# Pinning of an iron level to the neutrality level of Al$_x$Ga$_{1-x}$As

**Problem.** An Fe atom replaces a cation in Al$_x$Ga$_{1-x}$As. Its d energy depends on its own d occupation, and its d orbitals hybridise with the dangling hybrids of the host. Show that self-consistency reduces the mismatch between the d level and the host hybrid level. Find the conditions under which the valence-band offset between two compositions equals the difference of the iron level's heights above the valence-band edge. Evaluate the result for a model alloy.

## 1. Premises and conventions

All energies are electron energies. The valence-band edge is $E_v$. The *natural scale* gives the isolated hosts a common zero of electrostatic potential, before any interface dipole is introduced.

1. The alloy is a virtual crystal. Each Fe site has four As neighbours, and each neighbour points one dangling hybrid at the site. The hybrid energy $\varepsilon_h(x)$ represents the host's neutrality level.
2. All d orbitals share the spin-averaged mean-field energy
$$\varepsilon_d=\varepsilon_{d0}+U(n_d-n_0),\qquad U>0. \tag{1}$$
3. The orbitals are orthonormal. The coupling $V>0$, the repulsion $U$ and, on the natural scale, $\varepsilon_{d0}$ are the same in all compositions. This is the sense in which the isovalent hosts are equivalent for the impurity.
4. The impurity level $E_i$ is the acceptor level at which an electron is added to the e orbitals. By Slater's transition-state rule it is taken as the e-orbital energy with half of that electron added.
5. An interface dipole shifts all levels of one host rigidly. Its potential-energy step is proportional to the remaining difference of hybrid energies and opposes it, with a response coefficient $\chi\ge 0$.

The reference $n_0$ can be chosen freely. Replacing $n_0$ by $n_0'$ and $\varepsilon_{d0}$ by $\varepsilon_{d0}+U(n_0'-n_0)$ leaves equation (1) unchanged.

## 2. Hybridisation and d occupation

In tetrahedral symmetry the four hybrids form one a$_1$ and three t$_2$ combinations. The d orbitals form two e and three t$_2$ orbitals. The e orbitals therefore have no partner and stay at $\varepsilon_d$, so $E_i=\varepsilon_d$. Each t$_2$ d orbital couples to one t$_2$ hybrid combination through

$$H=\begin{pmatrix}\varepsilon_d&V\\V&\varepsilon_h\end{pmatrix}.$$

With the mismatch $\Delta=\varepsilon_d-\varepsilon_h$ and $S=\sqrt{\Delta^2+4V^2}$, the eigenvalues are

$$E_\pm=\frac{\varepsilon_d+\varepsilon_h}{2}\pm\frac S2 .$$

By the Hellmann–Feynman theorem, the d weight of each normalised state is the derivative of its energy with respect to $\varepsilon_d$:

$$w_\pm=\frac{\partial E_\pm}{\partial\varepsilon_d}=\frac12\left(1\pm\frac{\Delta}{S}\right). \tag{2}$$

The electron count fixes the occupations. Iron supplies 8 valence electrons, and the four As hybrids supply $4\times 5/4=5$, which makes 13. The bonding a$_1$ state takes 2 and the bonding t$_2$ states take 6. The remaining 5 are placed, as a premise of the model, in the configuration e$^2$t$_2^3$, with the t$_2$ electrons in antibonding states. The added electron leads to e$^3$t$_2^3$, so the transition state has $5/2$ electrons in e. Hence

$$n_d=N(\Delta)=\frac52+6w_-+3w_+=7-\frac{3\Delta}{2S}. \tag{3}$$

The a$_1$ state contributes nothing, because it contains no d orbital. Since $d(\Delta/S)/d\Delta=4V^2/S^3$, the charge response at fixed $\varepsilon_h$ is

$$g(\Delta)=-\frac{\partial n_d}{\partial\varepsilon_d}=\frac{6V^2}{(\Delta^2+4V^2)^{3/2}}>0,\qquad g(0)=\frac{3}{4V}. \tag{4}$$

Choose $n_0=N(0)=7$. The d shell then has its reference occupation exactly when $\varepsilon_d=\varepsilon_h$.

## 3. Self-consistent reduction of the mismatch

Let $M=\varepsilon_{d0}-\varepsilon_h$ be the bare mismatch. Subtracting $\varepsilon_h$ from equation (1) and inserting equation (3) gives

$$\Delta+\frac{3U\Delta}{2\sqrt{\Delta^2+4V^2}}=M. \tag{5}$$

The left side has the derivative $1+Ug(\Delta)>0$ and runs from $-\infty$ to $+\infty$. Equation (5) therefore has one solution for each $M$. Factoring out $\Delta$ gives

$$\Delta=\frac{M}{1+U\bar g},\qquad \bar g=\frac{N(0)-N(\Delta)}{\Delta}=\frac{3}{2S}\quad(\Delta\neq0). \tag{6}$$

Thus $\Delta$ has the sign of $M$ and $|\Delta|\le|M|$. As $\Delta\to0$, $\bar g\to g(0)$, and the reduction factor becomes $1/(1+Ug)$.

For a small change of the host reference at fixed $\varepsilon_{d0}$, $dM=-d\varepsilon_h$. Differentiating equation (5) gives

$$\boxed{\frac{d\Delta}{d\varepsilon_h}=-\frac1{1+Ug},\qquad \frac{d\varepsilon_d}{d\varepsilon_h}=\frac{Ug}{1+Ug}} \tag{7}$$

The second relation follows from $\varepsilon_d=\varepsilon_h+\Delta$. For $Ug\gg1$ the second derivative ratio tends to 1, and the impurity level follows the hybrid level.

## 4. Finite change of composition

Compare composition $x$ with composition 0. On the natural scale let

$$\delta_0=\varepsilon_h(x)-\varepsilon_h(0),$$

so that $M(x)-M(0)=-\delta_0$. Write $\Delta_x$ and $\Delta_0$ for the two solutions of equation (5), and for $\delta_0\neq0$ define the mean response

$$g^*=-\frac{N(\Delta_x)-N(\Delta_0)}{\Delta_x-\Delta_0}. \tag{8}$$

The self-consistency condition reads $\Delta=M+U[N(\Delta)-7]$. Subtracting its two instances gives

$$\Delta_x-\Delta_0=-\delta_0-Ug^*(\Delta_x-\Delta_0),$$

$$\Delta_x-\Delta_0=-\frac{\delta_0}{1+Ug^*}. \tag{9}$$

No linearisation of $N$ has been used.

The limit of large $U$ needs a lower bound on $g^*$. Equation (8) is the average of $g$ over the interval between $\Delta_0$ and $\Delta_x$. Let $M_m$ be the larger of $|M(0)|$ and $|M(x)|$. By equation (6) the whole interval lies within $[-M_m,M_m]$, and by equation (4) $g$ falls with increasing $|\Delta|$. Hence $g^*\ge g(M_m)>0$. With $V$ and both values of $M$ fixed, $Ug^*\to\infty$ as $U\to\infty$, and the right side of equation (9) vanishes.

## 5. Interface lineup

Pinning fixes the iron level relative to $\varepsilon_h$ within each host. A band offset also requires the relative position of the two hybrid levels across the interface.

Let $\varphi$ be the dipole step that shifts all levels of host $x$, and let $\delta$ be the hybrid-energy difference after the shift. Premise 5 gives

$$\delta=\delta_0+\varphi,\qquad \varphi=-\chi\delta
\quad\Longrightarrow\quad \delta=\frac{\delta_0}{1+\chi}. \tag{10}$$

The step moves $\varepsilon_d$ and $\varepsilon_h$ of host $x$ together, so it leaves $\Delta_x$ unchanged. After lineup, the difference of the impurity levels is

$$r=E_i(x)-E_i(0)=\delta+\Delta_x-\Delta_0
=\delta_0\left(\frac1{1+\chi}-\frac1{1+Ug^*}\right). \tag{11}$$

Define the height of the level above the valence-band edge as $D=E_i-E_v$, and the offset as $\Delta E_v=E_v(0)-E_v(x)$, both after lineup. Then

$$D(x)-D(0)=r+\Delta E_v,$$

and therefore

$$\boxed{\Delta E_v=D(x)-D(0)-\delta_0\left(\frac1{1+\chi}-\frac1{1+Ug^*}\right)} \tag{12}$$

Three consequences follow for $\delta_0\neq0$:

- If $Ug^*\to\infty$ and $\chi\to\infty$, then $r\to0$ and $\Delta E_v=D(x)-D(0)$. Both the iron level and the interface are then pinned to the neutrality level.
- If $Ug^*\to\infty$ at finite $\chi$, the residual is $r=\delta_0/(1+\chi)$. Strong pinning of the impurity alone does not give the equality.
- If $\chi=Ug^*$, the two terms cancel, and the equality holds at finite response.

## 6. Numerical illustration: Fe in a model Al$_x$Ga$_{1-x}$As

The following parameters are assumed, and the results belong to this model alloy:

- repulsion $U=$ 8 eV and coupling $V=$ 1 eV;
- bare mismatch $M(0)=$ 1 eV;
- natural hybrid shift $\delta_0=sx$ with $s=$ 0.4 eV;
- hybrid height $\varepsilon_h-E_v=b_0+b_1x$ with $b_0=$ 0.5 eV and $b_1=$ 0.5 eV;
- interface response $\chi=$ 9.

The level height is $D(x)=b_0+b_1x+\Delta_x$. Solving equation (5) at each composition and using equations (8), (11) and (12) gives:

| $x$ | $\Delta_x$ (meV) | $D(x)$ (meV) | $D(x)-D(0)$ (meV) | $r$ (meV) | $\Delta E_v$ (meV) |
|---|---|---|---|---|---|
| 0 | 143.2 | 643.2 | 0 | 0 | 0 |
| 0.2 | 131.7 | 731.7 | 88.5 | -3.5 | 92.0 |
| 0.4 | 120.2 | 820.2 | 177.0 | -7.0 | 184.0 |

For $x=$ 0.4, the natural hybrid shift is $\delta_0=$ 160 meV and the mean response gives $Ug^*=$ 5.96. The mismatch therefore changes by $-\delta_0/(1+Ug^*)=$ −23.0 meV, while the interface leaves a hybrid difference $\delta_0/(1+\chi)=$ 16 meV. Their sum is the residual $r=$ −6.98 meV.

The iron levels give $D(x)-D(0)=$ 177.0 meV, and subtracting $r$ gives

$$\Delta E_v=184.0\ \text{meV}.$$

Setting $\chi=0$ leaves the level heights unchanged but gives $r=$ 137.0 meV and $\Delta E_v=$ 40.0 meV. In this model the interface response thus reduces the magnitude of the error made by equating the offset to the difference of iron-level heights.

Equation (12) is plotted here as a function of $\chi$ for $x=$ 0.4, together with the difference of iron-level heights, at fixed $U=$ 8 eV, $V=$ 1 eV, $M(0)=$ 1 eV, $s=$ 0.4 eV and $b_1=$ 0.5 eV. The offset rises steeply at small $\chi$ and meets the constant iron-level difference at $\chi=Ug^*=$ 5.96. Beyond this crossing it lies above the iron-level difference, because the impurity is pinned less strongly than the interface.

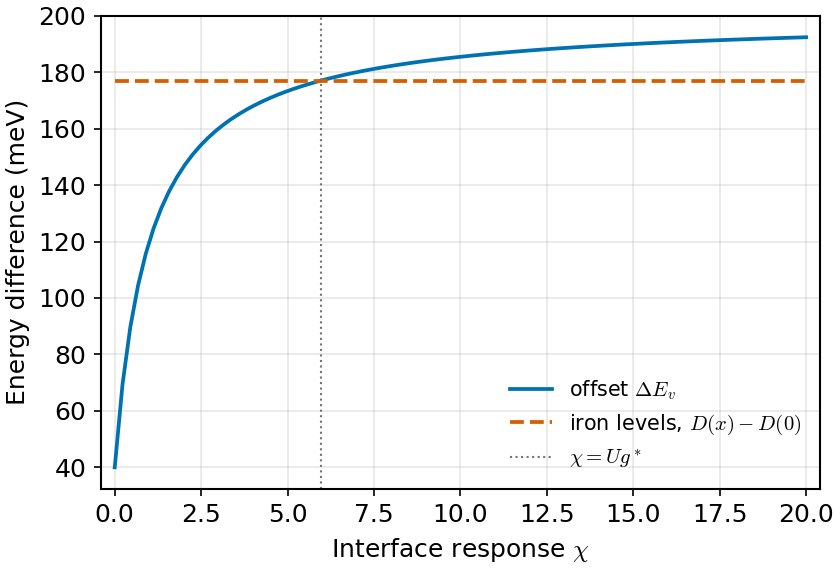

